# The exchange-correlation hole at fractional electron number

**Lecturer:** We use Hartree atomic units, nonrelativistic electrons and fixed nuclei. The density and the pair density, both summed over spin, are

$$n(\mathbf r)=\Big\langle\sum_i\delta(\mathbf r-\mathbf r_i)\Big\rangle,\qquad P(\mathbf r,\mathbf r')=\Big\langle\sum_{i\ne j}\delta(\mathbf r-\mathbf r_i)\,\delta(\mathbf r'-\mathbf r_j)\Big\rangle .$$

The second sum runs over ordered pairs. With $u=|\mathbf r-\mathbf r'|$, the electron repulsion is therefore $\langle\hat W\rangle=\frac12\iint (P/u)\,d^3r\,d^3r'$, and the Hartree energy $E_H$ is the same integral with $n(\mathbf r)n(\mathbf r')$ in place of $P$. Wherever $n(\mathbf r)>0$, the exchange-correlation hole $n_{xc}$ and its sum $S$ are defined by

$$P(\mathbf r,\mathbf r')=n(\mathbf r)\,[n(\mathbf r')+n_{xc}(\mathbf r,\mathbf r')],\qquad S(\mathbf r)=\int n_{xc}(\mathbf r,\mathbf r')\,d^3r'. \tag{1}$$

Where arguments are omitted, a prime on a function means evaluation at $\mathbf r'$, and no prime means $\mathbf r$.

## Problem 1. A whole number of electrons

**Lecturer:** Find $S$ for a state of $K\ge1$ electrons.

### Solution

**Student:** Integrating over $\mathbf r'$ removes the second delta function, and each electron has $K-1$ partners. Hence

$$\int P_K\,d^3r'=(K-1)\,n_K(\mathbf r). \tag{2}$$

I divide by $n_K$ and subtract $\int n_K'\,d^3r'=K$, which leaves $S=-1$. The interaction never entered, so how could any system give something else?

**Lecturer:** You used one value of $K$ twice, to count the partners and to normalize the density. A mixture of different electron numbers has no single $K$, so we must redo both counts.

## Problem 2. The adiabatic connection for a mixture

**Lecturer:** Let $N=M+w$, with $M$ a nonnegative integer and $0\le w\le1$. Scale the repulsion by a coupling constant $\lambda$:

$$\hat H^\lambda=\hat T+\lambda\hat W+\sum_i v^\lambda(\mathbf r_i),$$

where $\hat T$ is the kinetic energy. Mix one $M$-electron and one $(M+1)$-electron ground state of this Hamiltonian with probabilities $1-w$ and $w$. We suppose that for $0\le\lambda\le1$ a potential $v^\lambda$ exists that holds the density of the mixture fixed,

$$n=(1-w)\,n_M^\lambda+w\,n_{M+1}^\lambda, \tag{3}$$

and that the potential and the states are differentiable in $\lambda$. Express the exchange-correlation energy through the hole.

### Solution

**Lecturer:** Let $E^\lambda$ be the mean energy of the mixture, and put

$$F^\lambda=\langle\hat T+\lambda\hat W\rangle_\lambda=E^\lambda-\int v^\lambda n\,d^3r.$$

The Hellmann–Feynman theorem, applied to each state, gives $dE^\lambda/d\lambda=\langle\hat W\rangle_\lambda+\int n\,\partial_\lambda v^\lambda\,d^3r$. Because $n$ is fixed, the potential term cancels in the derivative of $F^\lambda$, leaving $dF^\lambda/d\lambda=\langle\hat W\rangle_\lambda$.

Now $F^0$ is the noninteracting kinetic energy, and $E_{xc}$ is defined by $F^1=F^0+E_H+E_{xc}$. Integrating over $\lambda$ and using (1),

$$E_{xc}=\frac12\int_0^1d\lambda\iint\frac{n(\mathbf r)\,n_{xc}^\lambda(\mathbf r,\mathbf r')}{u}\,d^3r\,d^3r'. \tag{4}$$

**Student:** There are two states. Which of them does this hole belong to?

**Lecturer:** It belongs to the mixture. Expectation values are linear in the probabilities, so (1) is applied to $P^\lambda=(1-w)P_M^\lambda+wP_{M+1}^\lambda$ and to the density (3).

## Problem 3. The sum rule

**Lecturer:** Find $S^\lambda(\mathbf r)$ for the mixture, and its average weighted with the density.

### Solution

**Student:** I apply (2) to each component and then use (3):

$$\int P^\lambda d^3r'=(1-w)(M-1)\,n_M^\lambda+wM\,n_{M+1}^\lambda=Mn-(1-w)\,n_M^\lambda .$$

Dividing by $n$ and subtracting $M+w$ gives

$$S^\lambda=-w-(1-w)\frac{n_M^\lambda}{n}=-1+(1-w)\frac{n-n_M^\lambda}{n}.$$

With $\Delta n^\lambda=n_{M+1}^\lambda-n_M^\lambda$, equation (3) says $n-n_M^\lambda=w\,\Delta n^\lambda$. Therefore

$$\boxed{\int n_{xc}^\lambda(\mathbf r,\mathbf r')\,d^3r'=-1+w(1-w)\,\frac{n_{M+1}^\lambda(\mathbf r)-n_M^\lambda(\mathbf r)}{n(\mathbf r)}} \tag{5}$$

But each state has a hole that sums to $-1$. How can averaging them spoil that?

**Lecturer:** The product $nn'$ in (1) is quadratic in the probabilities. Dropping the label $\lambda$ for a moment,

$$(1-w)\,n_Mn_M'+w\,n_{M+1}n_{M+1}'-nn'=w(1-w)\,\Delta n\,\Delta n'.$$

If $h_K$ is the hole of the $K$-electron state, it follows that

$$n\,n_{xc}=(1-w)\,n_Mh_M+w\,n_{M+1}h_{M+1}+w(1-w)\,\Delta n\,\Delta n'.$$

The first two terms are your average, and they integrate over $\mathbf r'$ to $-n$. Since $\Delta n$ integrates to one, the third supplies the correction in (5).

The correction vanishes at $w=0$ and $w=1$. For $M=0$ we have $n=w\,\Delta n$, so the hole sums to $-w$ at every point. For any $M$, multiplying (5) by $n/N$ and integrating gives

$$\bar S=\frac1N\int n\,S^\lambda\,d^3r=-1+\frac{w(1-w)}{N}. \tag{6}$$

The numerator $w(1-w)$ is the variance of the electron number, and $\bar S$ is independent of $\lambda$.

## Problem 4. Does the sum depend on the coupling?

**Student:** The density is the same at every $\lambda$. Why can't I drop the label $\lambda$ from the right side of (5)?

**Lecturer:** Equation (3) fixes one combination of the two densities and leaves their difference free. Test your proposal on two sites $p$ and $q$, with sums in place of integrals. The hopping element is $-t$, the site energies are $-\epsilon/2$ and $+\epsilon/2$, and two electrons on the same site repel with energy $\lambda U$. Take $M=1$ and $w=1/2$. In a common energy unit, assume $t$ = 1, $U$ = 4 and, at $\lambda=1$, $\epsilon$ = 2. Compare $S^1$ with $S^0$.

### Solution

**Student:** At $\lambda=1$ the one-electron ground state has

$$n_1(p)=\frac12\left(1+\frac{\epsilon}{\sqrt{\epsilon^2+4t^2}}\right),$$

which is 0.854. For two electrons I use the singlets with both on $p$, one on each site, and both on $q$. In that order the Hamiltonian is

$$\begin{pmatrix}U-\epsilon&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+\epsilon\end{pmatrix}.$$

Its lowest eigenvalue, $E_2$ = −0.962, lies below the triplet energy of zero. The eigenvector is proportional to $(c_p,1,c_q)$, with $c_{p,q}=\sqrt2\,t/(U\mp\epsilon-E_2)$. Thus $n_2(p)=(1+2c_p^2)/(1+c_p^2+c_q^2)$ = 1.15. The occupations of $q$ follow from the electron numbers, and (5) gives $S^1(p)$ = −0.927 and $S^1(q)$ = −0.647.

At $\lambda=0$ I readjust $\epsilon$ to recover the same $n$, which is possible because $n_1(p)$ takes every value between 0 and 1. Both electrons now share one spatial orbital, so $n_2=2n_1$ and $n=\frac32n_1$. Then $S^0=-5/6$ on both sites.

**Lecturer:** So the local sum changes with $\lambda$ at fixed density, and the label has to stay. The weighted average is $-5/6$ at both couplings, as (6) requires.

## Problem 5. The exchange hole with fractional occupations

**Lecturer:** At $\lambda=0$, take the two states to be determinants of the same orthonormal spin orbitals, with spatial parts $\phi_i$ and spins $\sigma_i$. They share $M$ orbitals with occupation $f_i=1$ and differ in one orbital $\phi_h$ with $f_h=w$, so that $n=\sum_if_i|\phi_i|^2$. Find the exchange hole $n_x=n_{xc}^0$ and its sum.

### Solution

**Lecturer:** A determinant with occupations $\theta_i$, each 0 or 1, has the pair density

$$P=\sum_{i,j}\theta_i\theta_j\Big[|\phi_i|^2|\phi_j'|^2-\delta_{\sigma_i\sigma_j}\,\phi_i\,\phi_i'^{*}\,\phi_j^{*}\,\phi_j'\Big].$$

For $i\ne j$, at least one of the two occupations is the same in both determinants. The mean of $\theta_i\theta_j$ is then $f_if_j$, and I use that product for all pairs.

**Student:** You can't do that for $i=j=h$. The mean of $\theta_h^2$ is $w$, not $w^2$.

**Lecturer:** The bracket vanishes for $i=j$, so its coefficient may be replaced by $w^2$ without changing $P$. The first terms then add up to $nn'$, and (1) gives

$$n_x(\mathbf r,\mathbf r')=-\frac1{n(\mathbf r)}\sum_\sigma\Big|\sum_{i:\,\sigma_i=\sigma}f_i\,\phi_i(\mathbf r)\,\phi_i^*(\mathbf r')\Big|^2. \tag{7}$$

On integration over $\mathbf r'$, orthonormality removes the cross terms:

$$S_x(\mathbf r)=-\frac{\sum_if_i^2|\phi_i|^2}{n}=-1+w(1-w)\frac{|\phi_h|^2}{n}. \tag{8}$$

The second form uses $f_i^2=f_i-f_i(1-f_i)$. It agrees with (5), because $\Delta n^0=|\phi_h|^2$. We call the energy obtained by putting (7) into (4) the Fock energy.

**Student:** Could correlation restore the missing part of the hole?

**Lecturer:** Subtract (8) from (5). The correlation hole $n_{xc}^\lambda-n_x$ sums to $w(1-w)(\Delta n^\lambda-|\phi_h|^2)/n$. Problem 4 shows that this can be nonzero at a point. Its density-weighted average is zero, however, since $\Delta n^\lambda$ and $|\phi_h|^2$ both integrate to one. Correlation redistributes the deficit and leaves its total unchanged.

## Problem 6. The sum of a semilocal model hole

**Lecturer:** The local spin-density (LSD) model takes the exchange hole around $\mathbf r$ from a uniform gas with the spin densities $n_\sigma(\mathbf r)$. Find its sum and its energy.

### Solution

**Student:** For plane waves filling a sphere of radius $k_\sigma=(6\pi^2n_\sigma)^{1/3}$, the inner sum in (7) is $3n_\sigma j_1(y)/y$, with $y=k_\sigma u$. The spherical Bessel functions I need are $j_0=\sin y/y$ and $j_1=\sin y/y^2-\cos y/y$. The hole is

$$n_x^{\rm LSD}=-\sum_\sigma\frac{n_\sigma^2}{n}\left[\frac{3j_1(k_\sigma u)}{k_\sigma u}\right]^2. \tag{9}$$

Differentiation gives

$$\frac{d}{dy}\big[y(j_0^2+j_1^2)\big]=j_0^2-3j_1^2,\qquad \frac{d}{dy}\big(j_0^2+j_1^2\big)=-\frac{4j_1^2}{y}.$$

With $\int_0^\infty j_0^2\,dy=\pi/2$, these yield $\int_0^\infty j_1^2\,dy=\pi/6$ and $\int_0^\infty (j_1^2/y)\,dy=1/4$. Integrating (9) with $4\pi u^2du$, and inserting it in (4), I get

$$S_x^{\rm LSD}=-\sum_\sigma\frac{n_\sigma}{n}\,\frac6\pi\,\frac\pi6=-1,\qquad E_x^{\rm LSD}=-C\sum_\sigma\int n_\sigma^{4/3}\,d^3r, \tag{10}$$

with $C=\frac34(6/\pi)^{1/3}$. The sum is $-1$ whatever $w$ is. Wouldn't gradients repair that?

**Lecturer:** Call a model hole semilocal if it is determined by the spin densities, their gradients and the orbital kinetic-energy densities at $\mathbf r$. Suppose it is normalized to $-1$ for all values of these arguments, so as to satisfy Problem 1. Changing $w$ changes the arguments and leaves that normalization intact, so the model misses the correction in (5).

To see the effect on the energy, take $M=0$ and a fixed orbital, so that $n=w|\phi_h|^2$. The hole (7) is $-w|\phi_h'|^2$. It keeps its shape as $w$ falls, and its energy scales as $w^2$. The hole (9) has the same depth at $u=0$, but its radius grows as $w^{-1/3}$ so that it still holds a whole electron. Its energy scales as $w^{4/3}$, and the ratio of LSD to Fock exchange energy grows as $w^{-2/3}$.

## Problem 7. A fractional fragment in a five-electron molecule

**Student:** Any molecule I write down has a whole number of electrons, so Problem 1 applies. Why should I care about (5)?

**Lecturer:** Take $\mathrm{Li}_2^+$ with nuclei A and B at a distance $d\to\infty$, so that states on different fragments do not overlap. Give the unpaired electron spin up, and take the inversion-symmetric superposition of antisymmetrized products

$$\Psi=\frac{1}{\sqrt2}\big(\Psi_3^A\Psi_2^B+\Psi_2^A\Psi_3^B\big).$$

Here $\Psi_3$ and $\Psi_2$ are the three- and two-electron fragment states at a given $\lambda$, which are Li and $\mathrm{Li}^+$ at $\lambda=1$. For an electron at $\mathbf r$ on A, find how much of the hole lies on each fragment.

### Solution

**Student:** The operators for $n$ and $P$ conserve the number of electrons on each fragment, so the cross terms between the two products vanish. With both points on A, I am left with the mixture of Problem 2 for $M=2$ and $w=1/2$. The hole on A therefore sums to $-1+\Delta n/(4n)$. Doesn't that contradict Problem 1?

**Lecturer:** You have not yet integrated over B. For $\mathbf r'$ on B, with the primed densities centered there,

$$P=\tfrac12(n_3n_2'+n_2n_3'),\qquad nn'=\tfrac14(n_2+n_3)(n_2'+n_3').$$

Subtracting and dividing by $n$,

$$n_{xc}(\mathbf r,\mathbf r')=-\frac{\Delta n(\mathbf r)\,\Delta n(\mathbf r')}{4\,n(\mathbf r)}\qquad(\mathbf r\text{ on A},\ \mathbf r'\text{ on B}). \tag{11}$$

This part sums to $-\Delta n/(4n)$, which restores the total of $-1$. Its charge stays finite as the fragments separate. Its contribution to (4), together with that for $\mathbf r$ on B, tends to zero as $-1/(4d)$. The exchange-correlation energy in the limit thus comes from the part of the hole that obeys (5).

**Student:** Then I would build a semilocal hole that obeys (5) for the isolated mixture and Problem 1 for the molecule.

**Lecturer:** At $\lambda=0$ the unpaired electron occupies $(\phi_h^A+\phi_h^B)/\sqrt2$. On A this gives the same density, gradient and kinetic-energy density as $\phi_h^A$ with occupation $1/2$. Your model receives the same arguments in both cases and returns the same sum. It cannot satisfy both rules at a point where $\Delta n\ne0$.

## Problem 8. The exchange hole of the Li fragment

**Lecturer:** Model the fragment with two fixed orbitals, where $r$ is the distance from its nucleus:

$$\phi_{1s}=\sqrt{\frac{\zeta_1^3}{\pi}}\,e^{-\zeta_1r},\qquad \phi_{2s}=\frac{\chi-s\,\phi_{1s}}{\sqrt{1-s^2}},\qquad \chi=\sqrt{\frac{\zeta_2^5}{3\pi}}\;r\,e^{-\zeta_2r}.$$

The overlap $s=\int\chi\,\phi_{1s}\,d^3r$ makes them orthonormal. Assume the exponents $\zeta_1$ = 2.7 and $\zeta_2$ = 0.65 in inverse bohr. Occupy $1s$ with both spins and $2s$ with spin up and weight $w=1/2$. Find how the exchange hole divides between A and B.

### Solution

**Student:** The overlap is $s=8\sqrt{3\zeta_1^3\zeta_2^5}/(\zeta_1+\zeta_2)^4$ = 0.166. I write $\rho_1=\phi_{1s}^2$ and $\rho_2=\phi_{2s}^2$, so that $n=2\rho_1+\rho_2/2$. Equations (8) and (11) give

$$S_x^A=-1+\frac{\rho_2}{8\rho_1+2\rho_2},\qquad S_x^B=-1-S_x^A .$$

For an electron at distance $r$ from A, the model values are:

| $r$ (bohr) | Sum on A | Sum on B |
|---|---|---|
| 0 | -0.996 | -0.004 |
| 1 | -0.996 | -0.004 |
| 3/2 | -0.853 | -0.147 |
| 2 | -0.563 | -0.437 |
| 3 | -0.501 | -0.499 |

By (6), the average on A is $-9/10$. Isn't $-1$ then off by just a tenth?

**Lecturer:** That average includes the core, where $\rho_1$ dominates and the sum is close to $-1$. At the node of $\phi_{2s}$, at 0.771 bohr, it equals $-1$. Far from the nucleus $\rho_1/\rho_2\to0$, because $\zeta_1>\zeta_2$, and $S_x^A\to-1/2$. An electron in that region has half of its exchange hole on the other atom. The LSD hole is centered on the electron and sums to $-1$, twice the amount that belongs on A.

The plot below follows $S_x^A$ and $S_x^B$ as the electron moves away from nucleus A, for $w=1/2$, $\zeta_1$ = 2.7 and $\zeta_2$ = 0.65 inverse bohr. In the core nearly the whole hole lies on A, and the LSD sum of $-1$ is close to correct. Between about 1 and 2 bohr the sum on A rises through its density-weighted average of $-9/10$, and farther out both parts approach $-1/2$, always adding up to $-1$.

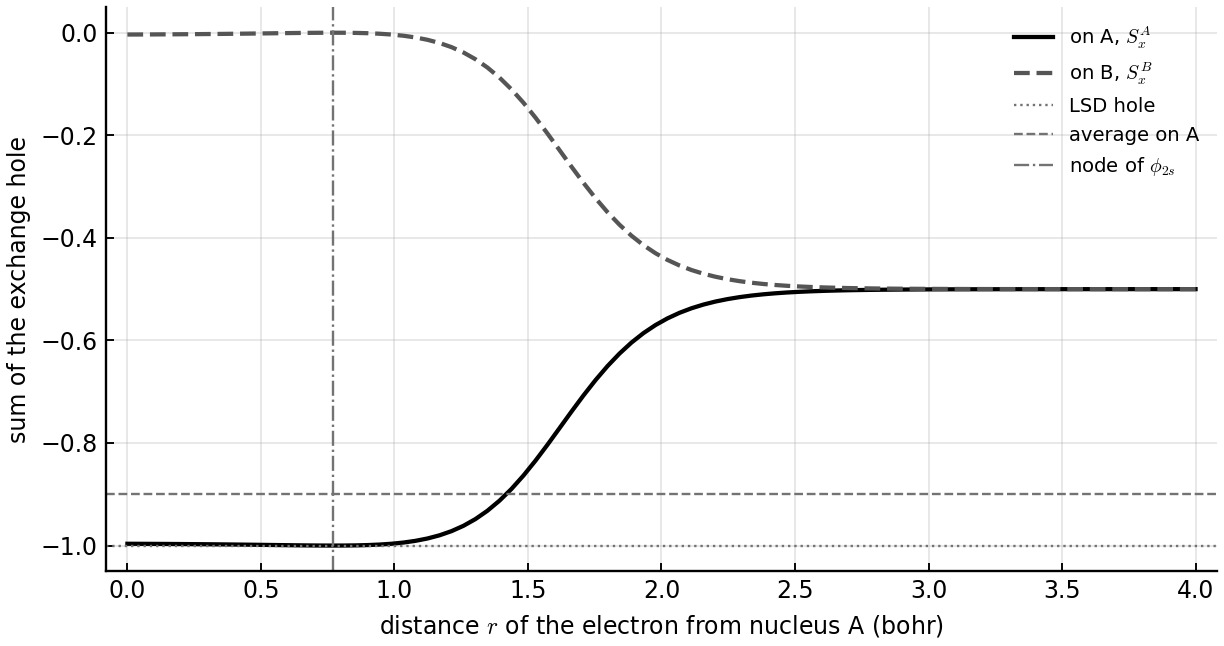

## Problem 9. The dissociation limit

**Student:** The energy (4) weights the hole with $1/u$, so a wrong sum does not by itself tell me the error in the energy.

**Lecturer:** Then compute it. Keep the orbitals of Problem 8 fixed, omit correlation, and let $E(w)$ be the energy of a fragment with $2+w$ electrons. The Coulomb terms between fragments vanish as $d\to\infty$, so the symmetric ion lies above $\mathrm{Li}+\mathrm{Li}^+$ by

$$\delta E=2E(\tfrac12)-E(0)-E(1).$$

Evaluate this with Fock exchange and with LSD exchange.

### Solution

**Student:** Terms that are constant or linear in $w$ drop out of $\delta E$, which disposes of the kinetic energy and the nuclear attraction. The Hartree energy contains the quadratic term $w^2J/2$, where

$$J=\iint\frac{\rho_2\,\rho_2'}{u}\,d^3r\,d^3r'=8\pi\int_0^\infty r\,\rho_2(r)\,Q(r)\,dr.$$

The second form follows from the shell theorem, with $Q(r)$ the integral of $\rho_2$ inside radius $r$. Quadrature gives $J$ = 0.232 hartree, so $\delta E_H=-J/4$ = −1.58 eV.

The hole (7) puts the quadratic term $-w^2J/2$ into the Fock energy, which contributes $+J/4$. With Fock exchange, therefore, $\delta E=0$.

In (10) the spin-down density is independent of $w$, and the spin-up density is $\rho_1+w\rho_2$. Hence

$$\delta E_x^{\rm LSD}=-C\int\Big[2\big(\rho_1+\tfrac12\rho_2\big)^{4/3}-\rho_1^{4/3}-(\rho_1+\rho_2)^{4/3}\Big]d^3r,$$

which is 0.525 eV. It cancels less than half of the Hartree term and leaves $\delta E$ = −1.06 eV. But could that be a real gain from sharing the electron?

**Lecturer:** At $\lambda=1$ the two products in $\Psi$ have equal energies, and their coupling vanishes as $d\to\infty$. Their superposition has the energy of $\mathrm{Li}+\mathrm{Li}^+$, so the correct value is $\delta E=0$. The same fixed orbitals reproduce that value with the hole (7), whose sum on the fragment obeys (8). Replacing it by the LSD hole, which keeps a whole electron's worth of hole around each point of the fragment, puts the dissociated $\mathrm{Li}_2^+$ of this model 1.06 eV below $\mathrm{Li}+\mathrm{Li}^+$.